# Turning or thickening a PET/PE film

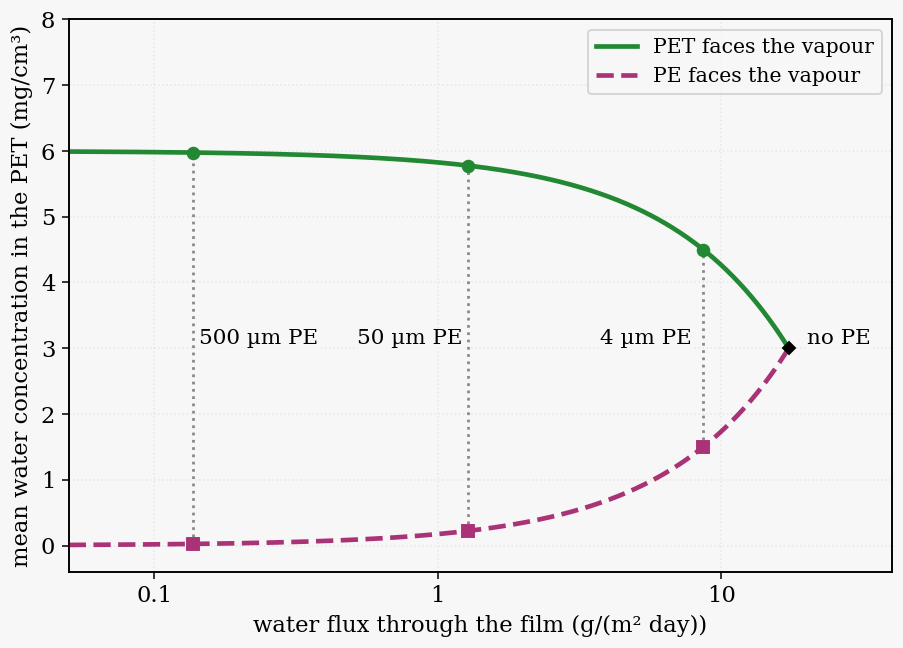

A 12 µm film of PET is bonded to a layer of polyethylene (PE). One side faces water vapour at 2 kPa, the other a dry space. The curves are steady-state results for constant diffusivity and solubility, with round values typical of the two polymers. Along each curve only the PE thickness changes. A dotted line joins the two orientations of one laminate.

## Exercise

**(a)** What thickness of PE resists the water as strongly as the PET does?

**(b)** A laminate with 50 µm of PE has its PET towards the vapour. Compare two changes: turning it over, or thickening the PE to 500 µm without turning it. What does each do to the flux and to the water held in the PET?

**(c)** Below what PE thickness does turning the film change the mean concentration in the PET by less than 1 mg/cm³?

## Solution

**(a)** At a fixed pressure difference, the flux is inversely proportional to the total resistance, and the layer resistances add. When the PE faces the vapour, the far face of the PET is dry and its concentration profile is linear, so its mean concentration is proportional to the flux. The magenta square at half the height of the black diamond therefore marks half the flux, hence twice the resistance: the PE adds as much as the PET. Its label gives the answer: **4 µm**.

**(b)** *Turning:* the dotted line is vertical, so the flux stays the same. The PET goes from about 5.8 to 0.2 mg/cm³ and loses some 96 % of its water.

*Thickening:* in units of the PET's resistance, the total rises from $1+50/4=13.5$ to $1+500/4=126$. The flux falls by a factor of $126/13.5\approx9.3$, as the horizontal positions of the green circles confirm. Their heights differ by only about 0.2 mg/cm³, roughly 3 %. The PET was already close to equilibrium with the vapour and could take up little more.

**(c)** Let $d$ be the concentration drop across the PET, in mg/cm³. It is the same in both orientations, because the flux is. With the PET towards the vapour, the concentration runs from 6 to $6-d$; with the PE there, from $d$ to 0. The means are $6-d/2$ and $d/2$, so the curves are mirror images about 3.

A gap of 1 therefore means heights of 3.5 and 2.5. The flux is then $2.5/3=5/6$ of its value without PE, and the total resistance is $6/5$ of the PET's. The PE supplies one fifth of a PET resistance:

$$L_{\rm PE}=\tfrac15\times4\ \text{µm}=0.8\ \text{µm}.$$

Orientation thus begins to matter at about a micrometre of PE, and by 50 µm its effect is nearly complete. Beyond that, extra PE still cuts the flux almost in proportion to its thickness, but hardly alters how wet the PET is in mg/cm³.